# Thermal runaway limit of a unipolar diode at steady current

**Lecturer:** A unipolar diode whose resistance grows as a power of the absolute temperature, with an exponent above one, has a largest current density at which it can hold a steady temperature. We derive that limit from five premises. Power, heat capacity and both resistances refer to unit area of the diode.

1. The external circuit holds the forward current density $J>0$ constant.
2. The diode has one uniform absolute temperature $T$ and a constant heat capacity per area $C>0$. The path to the case stores no heat.
3. The case stays at $T_0$. Heat leaves at the rate $(T-T_0)/Z$ per area, with a constant area-specific thermal resistance $Z$.
4. For $T\ge T_0$ the specific electrical resistance is $R(T)=R_0\,(T/T_0)^a$ with $a>1$, independent of $J$. Thus $R_0$ is the value at the case temperature.
5. The voltage drop across the barrier is set to zero. The diode voltage is $V=JR(T)$, and all the electrical power becomes heat at the temperature $T$.

**Student:** Nothing in that list says "unipolar". Where does that enter?

**Lecturer:** In premise 4. A drift layer of thickness $L$ that conducts by one kind of carrier, of charge magnitude $e$, density $n$ and mobility $\mu$, has the specific resistance $R=L/(en\mu)$. Let the doping fix $n$, independently of current and temperature, and let $\mu$ be independent of the field and proportional to $T^{-a}$. If this layer supplies the whole resistance, premise 4 follows.

## The heat balance

**Student:** A hotter diode sheds more heat. Why can it not warm up until the cooling catches up, whatever the current?

**Lecturer:** Because the heating grows as well. The power per area is $P=JV=J^2R(T)$. By conservation of energy, the stored heat changes at the rate of heating minus the rate of cooling:

$$C\,\frac{dT}{dt}=J^2R_0\left(\frac{T}{T_0}\right)^{a}-\frac{T-T_0}{Z}. \tag{1}$$

Define a reduced temperature, a dimensionless load and a thermal time constant:

$$\theta=\frac{T}{T_0},\qquad \lambda=\frac{J^2ZR_0}{T_0},\qquad \tau=ZC. \tag{2}$$

Multiplying (1) by $Z/T_0$ gives

$$\tau\,\frac{d\theta}{dt}=f(\theta),\qquad f(\theta)=\lambda\theta^{a}-(\theta-1). \tag{3}$$

Since $f(1)=\lambda>0$, a diode that starts at or above the case temperature never falls below it, so we work in the range $\theta\ge1$. A steady state is a zero of $f$.

**Student:** That equation mixes a linear term with an arbitrary power. How do you solve it for $\theta$?

**Lecturer:** We solve it for the load. Dividing $f(\theta)=0$ by $\theta^a$ gives the load that holds the diode steady at a chosen temperature:

$$\lambda=g(\theta),\qquad g(\theta)=\frac{\theta-1}{\theta^{a}}. \tag{4}$$

A steady state exists if and only if $\lambda$ is one of the values that $g$ takes. Now $g(1)=0$, and $g$ is positive for $\theta>1$. Also $g=\theta^{1-a}-\theta^{-a}$ tends to zero as $\theta\to\infty$, because $a>1$. Its derivative is

$$g'(\theta)=\frac{1}{\theta^{a}}-\frac{a(\theta-1)}{\theta^{a+1}}=\frac{a-(a-1)\theta}{\theta^{a+1}}. \tag{5}$$

The denominator is positive. The numerator equals 1 at $\theta=1$, falls linearly, and changes sign once, at

$$\theta_*=\frac{a}{a-1}. \tag{6}$$

So $g$ rises strictly up to $\theta_*$ and falls strictly beyond it, which makes $\theta_*$ the global maximum. With $\theta_*-1=1/(a-1)$, the height of that maximum is

$$\lambda_*=g(\theta_*)=\frac{1}{a-1}\left(\frac{a-1}{a}\right)^{a}=\frac{(a-1)^{a-1}}{a^{a}}. \tag{7}$$

For $\lambda>\lambda_*$, equation (4) has no solution. Restoring the units with (2), no steady state exists above the current density $J_{\max}$, and the steady temperature at $J_{\max}$ is $T_*$, where

$$\boxed{\;J_{\max}^2=\frac{(a-1)^{a-1}}{a^{a}}\,\frac{T_0}{ZR_0},\qquad T_*=\frac{a\,T_0}{a-1}\;} \tag{8}$$

**Student:** For $a=2$ I can solve directly. The steady state obeys $\lambda\theta^2-\theta+1=0$, whose discriminant is $1-4\lambda$. Real roots need $\lambda\le1/4$, and the double root is $\theta=2$. That agrees with (6) and (7). But would a weaker rise of the resistance not give a limit too?

**Lecturer:** For $0\le a<1$ the numerator in (5) stays positive, and $g$ grows without bound like $\theta^{1-a}$. Every current then has a steady state. For $a=1$ we have $g=1-1/\theta$, which approaches 1 without reaching it. Steady states then exist for $\lambda<1$, and their temperature diverges as $\lambda\to1$. A limit reached at a finite temperature requires $a>1$.

## Which steady state is stable

**Student:** Below the limit your curve gives too much. It rises from zero and returns to zero, so each load $0<\lambda<\lambda_*$ has two steady temperatures, $\theta_-<\theta_*<\theta_+$. Which one does the diode take?

**Lecturer:** Equation (3) decides. Put $\theta=\theta_s+\delta$, where $\theta_s$ is either steady state. To first order in $\delta$,

$$\tau\,\frac{d\delta}{dt}=f'(\theta_s)\,\delta,\qquad f'(\theta_s)=a\lambda\theta_s^{a-1}-1.$$

The steady condition $\lambda\theta_s^a=\theta_s-1$ eliminates the load:

$$f'(\theta_s)=\frac{a(\theta_s-1)}{\theta_s}-1=\frac{(a-1)(\theta_s-\theta_*)}{\theta_s}. \tag{9}$$

This is positive at $\theta_+$, so a small disturbance grows there. It is negative at $\theta_-$, where a small disturbance decays exponentially with the relaxation time

$$\tau_r=\frac{\tau\,\theta_-}{(a-1)(\theta_*-\theta_-)}. \tag{10}$$

As $J$ rises toward $J_{\max}$, the stable root $\theta_-$ climbs toward $\theta_*$ and $\tau_r$ diverges.

**Student:** That covers small disturbances. Switching on the current in a cold diode is a large one.

**Lecturer:** Then use the sign of $f$ itself. From (3) and (4),

$$f(\theta)=\theta^{a}\,[\lambda-g(\theta)]. \tag{11}$$

Below $\theta_-$ we have $g<\lambda$, and the diode warms. Between the two roots $g>\lambda$, and it cools. Above $\theta_+$ we have $g<\lambda$ again, and it warms with no further steady state to stop it. Every start below $\theta_+$, including the cold start at $\theta=1$, therefore tends to $\theta_-$. A start above $\theta_+$ runs away even though $J<J_{\max}$.

**Student:** At $\theta_*$ the slope (9) vanishes. Can you call $T_*$ the last stable temperature when the linear test says nothing there?

**Lecturer:** In the sense of a least upper bound, yes. Every steady state between $T_0$ and $T_*$ is stable, and every steady state above $T_*$ is unstable. At $\lambda=\lambda_*$ the two roots merge, and (11) is positive on both sides of $\theta_*$. The diode approaches $T_*$ from below, but any displacement above it grows. The limiting state itself is stable from below and unstable from above.

**Student:** And above $J_{\max}$? The absence of a steady state could just mean an endless slow drift.

**Lecturer:** Since $g\le\lambda_*$, equation (11) gives $f\ge(\lambda-\lambda_*)\theta^a>0$. Separate the variables in (3) and start from the case temperature. The time to reach an arbitrarily high temperature is at most

$$t_\infty=\tau\int_1^\infty\frac{d\theta}{\lambda\theta^a-(\theta-1)}\le\frac{\tau}{\lambda-\lambda_*}\int_1^\infty\frac{d\theta}{\theta^{a}}=\frac{\tau}{(a-1)(\lambda-\lambda_*)}. \tag{12}$$

The temperature of the model diverges in a finite time. This is what we mean by thermal runaway.

## What the limit depends on

**Student:** I distrust your $T_*$. It contains neither $R_0$ nor $Z$. Surely better cooling changes the temperature at which control is lost.

**Lecturer:** It changes the current at which that temperature is reached. At the limit both $f$ and $f'$ vanish, so the heating curve touches the cooling line: their values agree, and so do their slopes. At fixed current the power law gives $dP/dT=aP/T$. The two conditions are therefore

$$P_*=\frac{T_*-T_0}{Z},\qquad \frac{aP_*}{T_*}=\frac1Z.$$

Divide the first by the second. Both $P_*$, which contains $R_0$, and $Z$ cancel, leaving $T_*/a=T_*-T_0$. That is the temperature in (8) again. The power at the limit follows from the first condition, and the voltage from $V^2=PR$:

$$P_*=\frac{T_0}{(a-1)Z},\qquad V_*^2=P_*R_0\theta_*^{a}=\frac{a^{a}}{(a-1)^{a+1}}\,\frac{T_0R_0}{Z}. \tag{13}$$

Halving $Z$ doubles $P_*$ and multiplies $J_{\max}$ by $\sqrt2$, while $T_*$ stays where it was.

**Student:** Then here is a worse problem. Equation (8) has $T_0$ in the numerator. Does a hotter case let me pass more current?

**Lecturer:** No, because $R_0$ is the resistance at the case temperature and changes with it. For a given diode with resistance $R_{\rm ref}$ at a fixed reference temperature $T_{\rm ref}$, the power law gives $R_0=R_{\rm ref}(T_0/T_{\rm ref})^a$. Then

$$J_{\max}^2=\frac{\lambda_*\,T_{\rm ref}^{\,a}}{ZR_{\rm ref}}\;T_0^{\,1-a}. \tag{14}$$

The limiting current falls as $T_0^{-(a-1)/2}$ when the case gets hotter.

**Student:** Does it matter that you fixed the current and not the voltage?

**Lecturer:** It matters for stability. At fixed $V$ the net heating is $V^2/R(T)-(T-T_0)/Z$. It is positive at $T_0$, decreases strictly with $T$, and becomes negative at large $T$. There is thus one steady state for each voltage, and it is stable. That state still satisfies (4) with $J=V/R(T)$, so its current cannot exceed $J_{\max}$. The steady voltage obeys $V^2=(T-T_0)R(T)/Z$, which increases with $T$. As the voltage is raised, the steady current therefore peaks at $V_*$ and then falls, without runaway.

**Student:** You also discarded the barrier drop. Could restoring it rescue a steady state above $J_{\max}$?

**Lecturer:** Replace premise 5 by $V=V_b+JR(T)$ with a constant $V_b>0$, all the power still becoming heat. The extra heating $JV_b$ can be absorbed into the cooling term of (1):

$$C\,\frac{dT}{dt}=J^2R(T)-\frac{T-T_0'}{Z},\qquad T_0'=T_0+ZJV_b.$$

At a given current this is the same problem with a hotter case. By (14), a steady state exists if and only if $J^2\le J_{\max}^2(T_0/T_0')^{a-1}$, that is,

$$\left(\frac{J}{J_{\max}}\right)^{2}\left(1+\frac{ZJV_b}{T_0}\right)^{a-1}\le1. \tag{15}$$

The left side rises strictly from zero and exceeds 1 at $J=J_{\max}$. Equality thus holds at a single current density $J_b<J_{\max}$, so the barrier lowers the limit. The limiting temperature becomes

$$T_b=\frac{a\,(T_0+ZJ_bV_b)}{a-1}, \tag{16}$$

which depends on $Z$ and, through $J_b$, on $R_0$. Equation (8), with its limiting temperature independent of both, is the result under premises 1 to 5.

## A vertical GaN diode

**Student:** What does this give for a vertical GaN diode with $a$ = 1.8 and the case at 325 K?

**Lecturer:** Take a model diode with an assumed specific resistance $R_0$ = 0.001 Ω cm² at that case temperature. Let its heat flow in one dimension through a GaN substrate of assumed thickness $d$ = 0.3 mm, and then through a die attach and package with an assumed thermal resistance $Z_p$ = 0.05 K cm²/W. For the substrate we take the compiled lattice thermal conductivity at 300 K, $\kappa$ = 210 W/(m K) (Toher 2017), and assume it constant at all temperatures, as premise 3 requires. The results that follow are those of this model.

By Fourier's law the substrate contributes $d/\kappa$ = 0.0143 K cm²/W. The same heat flux crosses both parts, so their temperature drops add, and $Z=d/\kappa+Z_p$ = 0.0643 K cm²/W. Equations (6) to (8) and (13) give:

| Quantity at the limit | Value |
|---|---|
| Reduced temperature $\theta_*$ | 2.25 |
| Load $\lambda_*$ | 0.290 |
| Current density $J_{\max}$ | 1210 A/cm² |
| Temperature $T_*$ | 731 K |
| Resistance ratio $R(T_*)/R_0$ | 4.30 |
| Power density $P_*$ | 6320 W/cm² |
| Voltage $V_*$ | 5.22 V |

**Student:** And if I run it a little below or a little above that current?

**Lecturer:** At $J/J_{\max}$ = 0.9, or 1090 A/cm², equation (4) has its stable root at 478 K and its unstable root at 1440 K. A cold start settles at the lower one, and (10) gives $\tau_r/\tau$ = 2.36. At $J/J_{\max}$ = 1.1 there is no root. The integral in (12) gives $t_\infty/\tau$ = 10.6, below its bound of 20.5.

**Student:** And with the barrier restored in the same diode?

**Lecturer:** With an assumed constant drop $V_b$ = 1 V, equation (15) gives $J_b$ = 1120 A/cm², which is 7.7 percent below $J_{\max}$. By (16), the limiting temperature moves from 731 K to 893 K.

Which current holds this diode steady at a given temperature? The plot shows the answer for $a$ = 1.8, $T_0$ = 325 K and the same $R_0$ and $Z$: without the barrier, the current density rises along the stable states to $J_{\max}$ at $T_*$ and falls along the unstable ones, so a horizontal line a little below the peak meets two steady states and one above it meets none. With $V_b$ = 1 V the peak drops to $J_b$ = 1120 A/cm² and moves to the higher temperature $T_b$.

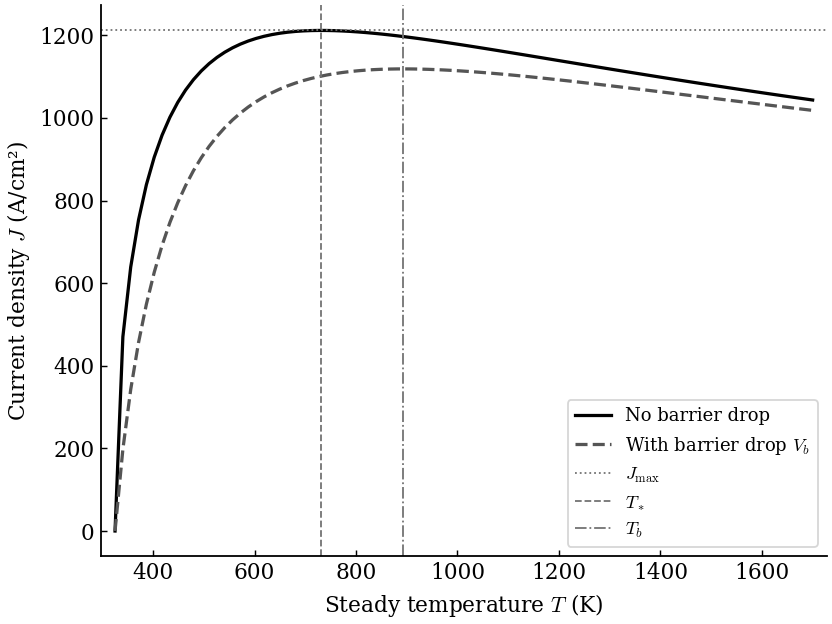

